CAPTURE-EMISSION TIME MAP AS A MIXED DERIVATIVE
Margin comments for a model SiON pMOSFET under negative gate stress

THE STATEMENT AND ITS SYMBOLS

[1] Beside "threshold shift". ΔVth(ts, tr) is the threshold voltage before stress minus the threshold voltage read after a stress of duration ts and a recovery of duration tr. A captured hole leaves positive charge in the dielectric and moves the threshold of the pMOSFET towards negative voltage, so ΔVth is positive in this convention. Every stress starts with all defects discharged.

[2] Beside "capture time" and "emission time". τc belongs to the stress voltage and τe to the recovery voltage. Each defect i has one fixed pair (τc,i, τe,i) and one fixed step ηi > 0, the shift it causes while charged. Steps add.

[3] Beside "charges once". The switching rule reads: defect i contributes ηi to ΔVth(ts, tr) if τc,i < ts and τe,i > tr, and contributes 0 otherwise. The cases of equality lie on lines in the plane of the two times, and a continuous density puts no weight on a line.

[4] Beside "logarithmic time". A logarithm takes a pure number, so a reference time t₀ = 1 s is fixed and

x = ln(ts/t₀),  y = ln(tr/t₀),  a = ln(τc/t₀),  b = ln(τe/t₀).

A different t₀ shifts all four numbers by the same constant and leaves derivatives unchanged. Below, V(x, y) stands for ΔVth(ts, tr).

[5] Beside "map". The density g(a, b) is defined by its integral: over any rectangle of the (a, b) plane it gives the summed steps of the defects inside. For a smooth g this sum is understood as the mean over many devices of the same design, and V is the mean over the same devices. The result to be proved has two halves:

(I)  V(x, y) = ∫ da ∫ db g(a, b), with a from −∞ to x and b from y to +∞.

(D)  g(x, y) = −∂²V/∂x∂y.

In (D) the map is evaluated at τc = ts and τe = tr.

FIRST DERIVATION: COUNTING DEFECTS IN A CELL

[6] Beside "take the difference of two stress times". Choose x₁ < x₂ and y₁ < y₂. At the recovery time y₁, the longer stress has charged every defect that the shorter one has charged, and more. The surplus is

V(x₂, y₁) − V(x₁, y₁) = sum of ηi over defects with x₁ ≤ ai < x₂ and bi > y₁.

At the later recovery time y₂, the same strip of capture times gives

V(x₂, y₂) − V(x₁, y₂) = sum of ηi over defects with x₁ ≤ ai < x₂ and bi > y₂.

[7] Beside "and of two recovery times". Every defect in the second sum is also in the first. Subtraction leaves the defects that discharged between the two readings:

Q = V(x₂, y₁) − V(x₁, y₁) − V(x₂, y₂) + V(x₁, y₂)
  = sum of ηi over defects with x₁ ≤ ai < x₂ and y₁ < bi ≤ y₂.

Four readings therefore isolate the content of one cell. No density and no derivative has entered so far, so this identity holds for a transistor with a handful of defects.

[8] Beside "hence the integral". Keep x₂ = x and y₁ = y, and let x₁ → −∞ and y₂ → +∞. Suppose that V(x, y) is finite and that every defect has τc > 0 and a finite τe. The defects counted in V(x₁, y) then form a shrinking part of a finite sum, and each defect drops out at some x₁, so V(x₁, y) → 0. The same argument gives V(x, y₂) → 0. The last term obeys 0 ≤ V(x₁, y₂) ≤ V(x₁, y), so it vanishes too. What remains is Q → V(x, y), while the cell grows into the quadrant a < x, b > y. With the definition of g in [5], this is (I).

[9] Beside "hence the derivative". Take a small cell with x₁ = x, x₂ = x + h, y₁ = y, y₂ = y + k. Let g be continuous. By the mean value theorem for integrals, Q = h k g(a*, b*) for some point (a*, b*) of the cell.

Now work out the same Q from the readings. Let V have continuous second derivatives, and put D(y) = V(x + h, y) − V(x, y). Then

Q = D(y) − D(y + k) = −k D′(y*)
  = −k [∂V/∂y (x + h, y*) − ∂V/∂y (x, y*)]
  = −h k ∂²V/∂x∂y (x*, y*),

by the mean value theorem applied once in y and once in x. Equate the two forms, divide by h k, and let h and k go to zero. Both intermediate points move to (x, y), and (D) follows.

[10] Beside "the minus sign". The sign comes from the order of the readings in y: a longer recovery removes charge, so the earlier reading stands first in D(y) − D(y + k). In the x direction the later reading stands first. One reversed difference gives one minus sign.

[11] Beside "g is a density of defects". Since ηi > 0, Q cannot be negative. Hence for every x₁ < x₂ and y₁ < y₂

V(x₂, y₁) − V(x₁, y₁) ≥ V(x₂, y₂) − V(x₁, y₂).

The gain from a longer stress must not grow during recovery. Noise-free readings that break this inequality contradict the premises in [1] to [3].

SECOND DERIVATION: WEIGHTING THE WHOLE SURFACE

[12] Beside "invert the integral". This route begins with (I), which is the switching rule summed over a density, and inverts it without cutting out a cell. Let φ(x, y) be any weight function with continuous second derivatives that vanishes outside a finite rectangle X₁ < x < X₂, Y₁ < y < Y₂. Consider the number

J = ∫∫ V(x, y) ∂²φ/∂x∂y dx dy, taken over the whole plane.

[13] Beside "each defect acts alone". A defect at (a, b) with unit step has the surface 1 for x > a and y < b, and 0 elsewhere. Its share of J is

∫ from a to ∞ dx ∫ from −∞ to b dy ∂²φ/∂x∂y
  = ∫ from a to ∞ dx ∂φ/∂x (x, b)
  = −φ(a, b).

The lower limit in y and the upper limit in x add nothing, because φ and its derivatives vanish there. The defect has been turned into the value of the weight at its own position.

[14] Beside "sum over defects". Insert (I) into J and exchange the order of integration:

J = −∫∫ g(a, b) φ(a, b) da db.

The exchange is allowed by Fubini's theorem. Inside the rectangle of φ, V is at most V(X₂, Y₁), which is finite, and the derivative of φ is bounded, so the integral of the absolute value is finite.

[15] Beside "move the derivatives". Let V have continuous second derivatives. Integrate J by parts once in x and once in y. Each step changes the sign, and each boundary term vanishes with φ. The two changes cancel:

J = ∫∫ φ ∂²V/∂x∂y dx dy.

Comparison with [14], after renaming a, b as x, y, gives

∫∫ [g + ∂²V/∂x∂y] φ dx dy = 0 for every allowed φ.

[16] Beside "so the integrand vanishes". Let g be continuous. If the bracket were non-zero at some point, it would keep its sign in a small rectangle around that point. A weight φ that is positive inside this rectangle and zero outside would then give a non-zero integral, which contradicts [15]. The bracket is zero everywhere, and this is (D).

WHAT EACH ROUTE ASSUMES

[17] Common to both. Defects start discharged, act independently, have fixed times and additive steps, and follow the switching rule in [3]. V is finite at each pair of times considered. For the pointwise formula (D), g is continuous and V has continuous second derivatives.

[18] The counting route. It starts from individual defects and needs no density up to the four-reading identity in [7]. To reach (I) it also needs every τe to be finite. To reach (D) it needs the mean value theorem and a cell that shrinks to a point.

[19] The weighting route. It starts from (I) and so takes the finiteness of every τe over from there. It needs smooth weights of finite extent, Fubini's theorem and integration by parts. Up to [14] it asks for no smoothness of V. In place of a shrinking cell it uses the freedom to choose φ.

[20] Beside "permanent component". Suppose that some defects never discharge and add a part P(x) to V. This part does not depend on y, so its mixed derivative is zero and (D) is blind to it. The integral in (I) then returns V − P.

A SURFACE THAT CAN BE CHECKED BY HAND

[21] Beside "for example". Take the model surface

ΔVth = A ln(1 + ρ ts/tr)

with assumed A = 2 mV and assumed ρ = 10. In logarithmic times, with q = ρ exp(x − y), it reads V = A ln(1 + q). Since ∂q/∂x = q and ∂q/∂y = −q,

∂V/∂x = A q/(1 + q),
−∂²V/∂x∂y = A q/(1 + q)² = (A/4) / cosh²[(x − y + ln ρ)/2].

The map is a ridge of height A/4 along q = 1, which is the line τe = ρ τc.

[22] Beside "and back". Integrate the map over b from y to ∞ at fixed a, using q = ρ exp(a − b) as the variable. The result is A q/(1 + q) with q = ρ exp(a − y). Integrate this over a from −∞ to x, where dq = q da. The result is A ln(1 + ρ exp(x − y)), the surface of [21]. Both halves of the statement hold, with the sign and without a stray factor.

[23] Beside "per decade". The map per unit of log₁₀ τc and of log₁₀ τe is (ln 10)² g, because each natural logarithm is ln 10 times the decimal one. The ridge height A/4 becomes 2.65 mV per decade squared. The density per unit of τc and τe themselves is g/(τc τe).

The peak keeps its height and width as τc grows, and its maximum moves along τe = ρ τc. The curves are cuts through the map of [21], per decade squared, against τe at fixed τc of 1 s, 100 s and 10000 s, with A = 2 mV and ρ = 10.

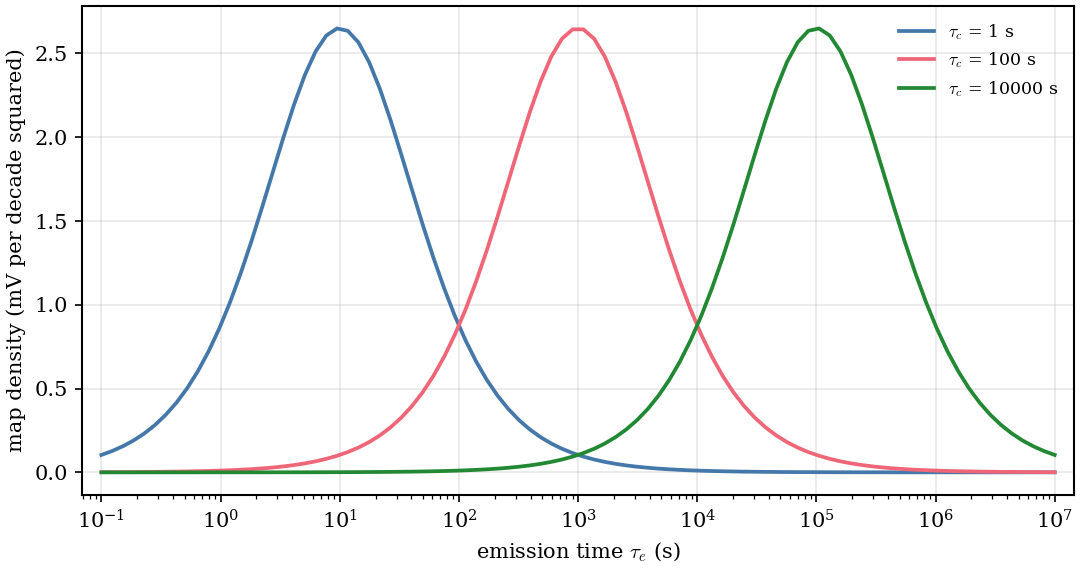

[24] Beside "from the data". Place one cell on the ridge, with stress times of 100 s and 1000 s and recovery times of 1000 s and 10000 s. The model surface gives

ΔVth(1000 s, 1000 s) = 4.80 mV
ΔVth(100 s, 1000 s) = 1.39 mV
ΔVth(1000 s, 10000 s) = 1.39 mV
ΔVth(100 s, 10000 s) = 0.191 mV

The signs +, −, −, + of [7] give Q = 2.21 mV. The cell measures one decade by one decade, so its mean density is 2.21 mV per decade squared. This lies below the ridge height in [23], because the ridge runs along the diagonal of the cell and the map falls off on both sides of it.

[25] Beside "make the cells smaller". Let the four readings carry independent errors of equal standard deviation δ. Their variances add, so Q has the standard deviation 2δ, and the density has 2δ/(h k). Halving both sides of the cell multiplies the error of the density by four. With an assumed δ of 0.1 mV, the content in [24] has a standard deviation of 0.200 mV.

THE EDGES OF THE MEASURED WINDOW

[26] Beside "integrate over the map". Let stress times run from 10⁻⁶ s to 10⁵ s, and let the recovery times cover the same span. With xlo the logarithm of the shortest stress and yhi that of the longest recovery, the identity in [7] rearranges to

V(x, y) = content of the cell xlo < a < x, y < b < yhi
          + V(xlo, y) + V(x, yhi) − V(xlo, yhi).

The three edge terms hold the defects that charge before the shortest stress ends or discharge after the longest recovery. Mixed derivatives taken inside the window do not supply them.

[27] Beside "the total shift". For the model surface, the longest stress and the shortest recovery give ΔVth = 55.3 mV. The map inside the window integrates to 45.7 mV. The edge terms supply the remaining 9.59 mV.

WHAT THE SWITCHING RULE CONTRIBUTES

[28] Beside "charges once the time exceeds τc". Replace the sharp switch by first-order kinetics, with no emission during stress and no capture during recovery. A defect of unit step then contributes

[1 − exp(−ts/τc)] exp(−tr/τe).

Its negative mixed derivative is k(x − a) k(y − b), with k(u) = exp(u − eᵘ). Substituting s = eᵘ turns the area under k into the integral of exp(−s) from 0 to ∞, which is 1. Formula (D) thus no longer returns a point for each defect but a spot of the same total weight. The operation −∂²V/∂x∂y returns the true map blurred by k in both directions.

[29] Beside "the map is unique". The map read from a given surface depends on the switching rule. To see this, let all defects lie on the thin line τe = ρ τc, with summed step A per unit of ln τc, and let them obey first-order kinetics. With s = 1/τc the shift is

V = A ∫ from 0 to ∞ (ds/s) [exp(−s tr/ρ) − exp(−s(ts + tr/ρ))].

Frullani's integral gives the logarithm of the ratio of the two coefficients of s in the exponents:

V = A ln[(ts + tr/ρ)/(tr/ρ)] = A ln(1 + ρ ts/tr).

This is the surface of [21]. The sharp switch reads it as a broad ridge, and first-order kinetics reads it as a line without width.

[30] Beside "width of the distribution". At fixed τc the ridge of [21] falls to half its height where cosh²(w/2) = 2, with w = x − y + ln ρ. This gives w = ±2 arcosh √2 and a full width of 4 arcosh(√2)/ln 10 = 1.53 decades in τe. Under the premises of [29] the whole of this width comes from the exponential kinetics of single defects and none from a spread of τe at given τc.